# Hot-electron damage per hard turn-on

## 1. Premises and conventions

A GaN transistor in the fast leg of a totem-pole rectifier turns on while its drain still stands at the bus voltage. Notation:

- $v(t)\ge 0$: drain-source voltage. $i(t)\ge 0$: current through the channel, without the current of any capacitance.
- $V$: bus voltage. $I$: inductor current at the turn-on.
- $s_i>0$ and $s_v>0$: magnitudes of the current and voltage slopes.
- $D$: damage, a pure number. $D=1$ marks the chosen end of life.

Premises:

1. **Rate law.** During a hard turn-on
$$\frac{dD}{dt}=k\,i\,e^{\gamma v},\qquad k>0,\ \gamma>0 .$$
Here $k$ has the unit 1/(A s) and $\gamma$ the unit 1/V. Both are constant, so temperature and accumulated damage don't change them.
2. **Addition.** Damage from successive events adds.
3. **Current rise.** The current rises linearly from 0 to $I$ at $v=V$.
4. **Voltage fall.** The voltage then falls linearly from $V$ to 0. The inductor current stays at $I$ throughout the event.
5. **Channel current.** Sections 2 to 4 set the capacitance of the switching node to zero, so $i=I$ during the voltage fall. Section 5 removes this premise.

The event begins when $i$ leaves zero and ends when $v$ reaches zero. Conduction and turn-off lie outside it.

## 2. The two integrals

By premises 1 and 2 the damage of one event is
$$D_1=k\int i(t)\,e^{\gamma v(t)}\,dt .$$
The integral splits at the instant when the current reaches $I$.

**Current rise.** Count $t$ from the start of the event. Then $i=s_it$ and $v=V$, and the stage lasts $t_r=I/s_i$. The exponential is constant and leaves the integral:
$$D_r=k\,e^{\gamma V}\int_0^{I/s_i}s_i t\,dt
=k\,e^{\gamma V}\,\frac{s_i}{2}\left(\frac{I}{s_i}\right)^2
=\frac{k\,I^2e^{\gamma V}}{2s_i}.$$

**Voltage fall.** Restart $t$ at the start of the fall. Then $i=I$ and $v=V-s_vt$, and the stage lasts $t_f=V/s_v$. Take $v$ as the variable of integration. Since $dv=-s_v\,dt$, we have $dt=-dv/s_v$, and the limits run from $V$ to 0. Exchanging them removes the minus sign:
$$D_f=kI\int_0^{V/s_v}e^{\gamma(V-s_vt)}dt
=\frac{kI}{s_v}\int_0^V e^{\gamma v}dv
=\frac{kI\left(e^{\gamma V}-1\right)}{\gamma s_v}.$$

**Sum.**
$$\boxed{D_1=k\left[\frac{I^2e^{\gamma V}}{2s_i}+\frac{I\left(e^{\gamma V}-1\right)}{\gamma s_v}\right]}$$

Units: $I^2/s_i$ is a current times a time. So is $I/(\gamma s_v)$, because $\gamma s_v$ is an inverse time. Multiplication by $k$ gives a pure number.

**Limit $\gamma\to0$.** Here $(e^{\gamma V}-1)/\gamma\to V$, so
$$D_1\to k\left[\frac{I^2}{2s_i}+\frac{IV}{s_v}\right]=k\left[\frac{It_r}{2}+It_f\right].$$
The bracket is the charge that passes the channel during the event, as the rate law requires when voltage carries no weight.

## 3. Effective exposure time

Factor out the damage rate at full current and full voltage:
$$D_1=kIe^{\gamma V}\,t_{\rm eff},\qquad
t_{\rm eff}=\frac{t_r}{2}+\frac{1-e^{-\gamma V}}{\gamma s_v}.$$

The first part is half the rise time, since the mean current during the rise is $I/2$. In the second part, $1/(\gamma s_v)$ is the time in which the voltage falls by $1/\gamma$, and the rate therefore by a factor $e$.

The two stages do equal damage when $D_r=D_f$. Cancelling $kIe^{\gamma V}$ gives
$$\frac{I}{2s_i}=\frac{1-e^{-\gamma V}}{\gamma s_v}
\quad\Longrightarrow\quad
I_*=\frac{2s_i\left(1-e^{-\gamma V}\right)}{\gamma s_v}.$$
Because $D_r\propto I^2$ and $D_f\propto I$, the current rise does more damage for $I>I_*$ and the voltage fall does more for $I<I_*$.

The local current exponent follows from the same powers:
$$\frac{d\ln D_1}{d\ln I}=\frac{2D_r+D_f}{D_r+D_f}=1+\frac{D_r}{D_r+D_f}.$$
It lies between 1 and 2, and equals $3/2$ at $I=I_*$.

## 4. Damage and switching energy weigh the stages differently

The energy dissipated in the channel under the same premises is
$$E=\int iv\,dt=V\,\frac{It_r}{2}+I\,\frac{Vt_f}{2}=\frac{VI}{2}(t_r+t_f).$$
The ratio of voltage-fall energy to current-rise energy is thus $t_f/t_r$. For damage, put $x=\gamma V$ and use $1/(\gamma s_v)=t_f/x$:
$$\frac{D_f}{D_r}=g(x)\,\frac{t_f}{t_r},\qquad g(x)=\frac{2(1-e^{-x})}{x}=2\int_0^1e^{-xu}\,du .$$

The integrand falls with $x$ for every $u>0$, so $g$ decreases from $g(0)=2$ towards 0. It crosses 1 once, at $x_0=$ 1.59. For $\gamma V>x_0$ the current rise has a larger share in the damage than in the energy. Two turn-ons of equal $V$, $I$ and $E$ have equal $t_r+t_f$. For $\gamma V>x_0$, the one with the shorter current rise does less damage, because
$$t_{\rm eff}=\tfrac12\left[t_r+g(x)\,t_f\right]$$
and $g(x)<1$.

## 5. Charge of the switching node

Let the lower transistor be the one that turns on. The inductor current $I$ enters the switching node. A constant capacitance $C_1$ connects the node to the source of the lower transistor, and a constant $C_2$ connects it to the bus. The node voltage is $v$, and the upper transistor's channel carries no current during the voltage fall. Kirchhoff's current law reads
$$I=i+C_1\frac{dv}{dt}+C_2\frac{d(v-V)}{dt}.$$
With constant $V$ and $C=C_1+C_2$,
$$i=I-C\frac{dv}{dt}=I+Cs_v .$$
The channel carries the inductor current and also the current that recharges the node. In this piecewise-linear model $i$ steps from $I$ to $I+Cs_v$ when the fall begins. The current-rise stage is unchanged, because there $dv/dt=0$.

The extra damage is
$$D_C=k\int C\left(-\frac{dv}{dt}\right)e^{\gamma v}\,dt
=kC\int_0^Ve^{\gamma v}dv
=\frac{kC\left(e^{\gamma V}-1\right)}{\gamma}.$$
The time has dropped out. This term has the same value for any monotonic fall from $V$ to 0, linear or not. The total is
$$D_t=D_r+D_f+D_C
=k\left[\frac{I^2e^{\gamma V}}{2s_i}+\left(\frac{I}{s_v}+C\right)\frac{e^{\gamma V}-1}{\gamma}\right].$$
At fixed $I$, $V$, $C$, $k$ and $\gamma$, steeper slopes reduce $D_r$ as $1/s_i$ and $D_f$ as $1/s_v$. They leave $D_C$ as a floor. Setting $C=0$ restores the boxed result.

**Voltage sensitivity.** Write
$$a=\frac{I^2}{2s_i},\qquad b=\frac{1}{\gamma}\left(\frac{I}{s_v}+C\right),\qquad D_t=k\left[(a+b)e^{\gamma V}-b\right].$$
At fixed current, slopes and capacitance,
$$\frac{dD_t}{dV}=\gamma k(a+b)e^{\gamma V}=\gamma(D_t+kb),
\qquad
\frac{d\ln D_t}{dV}=\gamma\left(1+\frac{kb}{D_t}\right)>\gamma .$$
Integration over a voltage increase $\Delta V>0$ shows that $D_t$ grows by more than the factor $e^{\gamma\Delta V}$. The longer fall from the higher voltage supplies the excess.

## 6. Sum over a line period

Further premises for the rectifier:

- The switching frequency is $f_s$ and the line frequency $f_L$. The number $N=f_s/(2f_L)$ of switching periods in a line half-period is an integer of at least 2.
- Inductor ripple is set to zero. The turn-on currents are $I_n=I_p\sin\theta_n$ with $\theta_n=\pi(n+\tfrac12)/N$ and $n=0,\dots,N-1$.
- Each transistor of the fast leg is the active switch in one half-period of the line and the synchronous rectifier in the other. Each active turn-on is hard and starts at $V$. The synchronous rectifier turns on at $v=0$ and has no hard turn-on.
- $V$, $s_i$, $s_v$ and $C$ are the same for all active turn-ons.

Since $D_t$ is quadratic in $I$, two sums are needed. Let $\varphi=\pi/N$. The geometric series gives
$$\sum_{n=0}^{N-1}e^{i\varphi(n+1/2)}
=e^{i\varphi/2}\,\frac{1-e^{i\pi}}{1-e^{i\varphi}}
=\frac{2}{e^{-i\varphi/2}-e^{i\varphi/2}}
=\frac{i}{\sin(\varphi/2)},$$
where $i$ is the imaginary unit in this line. The imaginary part is
$$\sum_{n=0}^{N-1}\sin\theta_n=\frac{1}{\sin(\pi/2N)} .$$
For the squares use $\sin^2\theta_n=\tfrac12(1-\cos2\theta_n)$. The cosines sum to zero, because the corresponding geometric series has the numerator $1-e^{2\pi i}=0$ and, for $N\ge2$, a nonzero denominator. Hence
$$\sum_{n=0}^{N-1}\sin^2\theta_n=\frac N2 .$$

One transistor therefore collects in each line period
$$D_L=k\left[\frac{N I_p^2e^{\gamma V}}{4s_i}
+\left(\frac{I_p}{s_v\sin(\pi/2N)}+NC\right)\frac{e^{\gamma V}-1}{\gamma}\right].$$
If all line periods are alike, the mean damage rate is $f_LD_L$. At this mean rate $D=1$ is reached after
$$t_{\rm life}=\frac{1}{f_LD_L}.$$

## 7. Numerical illustration

Take a model rectifier with $f_s=$ 100 kHz, $f_L=$ 50 Hz, $V=$ 400 V and $I_p=$ 20 A. The slopes are set to $s_i=$ 2 A/ns and $s_v=$ 50 V/ns. Assumed model parameters are $C=$ 200 pF, $\gamma=$ 0.03 V$^{-1}$ and $k=$ 5 × 10⁻¹² (A s)$^{-1}$. The results belong to this model.

**Times.** There are $N=$ 1000 hard turn-ons per line period for each transistor. At the line peak the current rise takes 10 ns and the voltage fall 8 ns. The effective exposure time of section 3 is 5.67 ns.

**Stages.** The exponent is $\gamma V=$ 12, which exceeds $x_0$. The current of equal damage is $I_*=$ 2.67 A. The peak current lies above it, so the current rise does more damage there than the load current during the voltage fall.

The comparison of $D_r$ and $D_f$ from section 3 is plotted here against the turn-on current $I$, together with $D_C$ and the total, at fixed $V=$ 400 V, $s_i=$ 2 A/ns, $s_v=$ 50 V/ns, $C=$ 200 pF, $\gamma=$ 0.03 V$^{-1}$ and $k=$ 5 × 10⁻¹² (A s)$^{-1}$. The curves of $D_r$ and $D_f$ cross at $I_*$, where the constant node-charge term $D_C$ is still larger than either. Towards high currents $D_r$ becomes the largest contribution and the total approaches it.

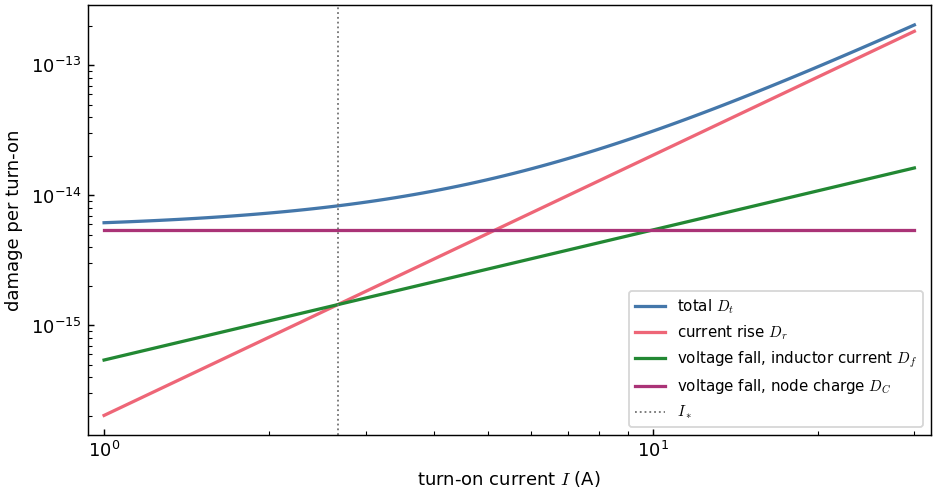

| Contribution | One turn-on at the line peak | One line period |
|---|---|---|
| Current rise | 8.14 × 10⁻¹⁴ | 4.07 × 10⁻¹¹ |
| Voltage fall, inductor current | 1.09 × 10⁻¹⁴ | 6.91 × 10⁻¹² |
| Voltage fall, node charge | 5.43 × 10⁻¹⁵ | 5.43 × 10⁻¹² |
| Total | 9.77 × 10⁻¹⁴ | 5.30 × 10⁻¹¹ |

The boxed result, which omits the node charge, gives $D_1=$ 9.22 × 10⁻¹⁴ for the turn-on at the peak.

**Conduction.** If the rate law were continued to $v=0$, it would give the rate $kI$ during conduction. The on-time is shorter than $1/f_s$. Conduction in the active half-period would thus add less than
$$\frac{kI_p}{f_s\sin(\pi/2N)},$$
which is 1.2 % of $D_L$.

**Lifetime.** For continuous operation at this load,
$$t_{\rm life}=\frac{1}{f_LD_L},$$
which is 3.77 × 10⁸ s, or 12.0 years of 365 days.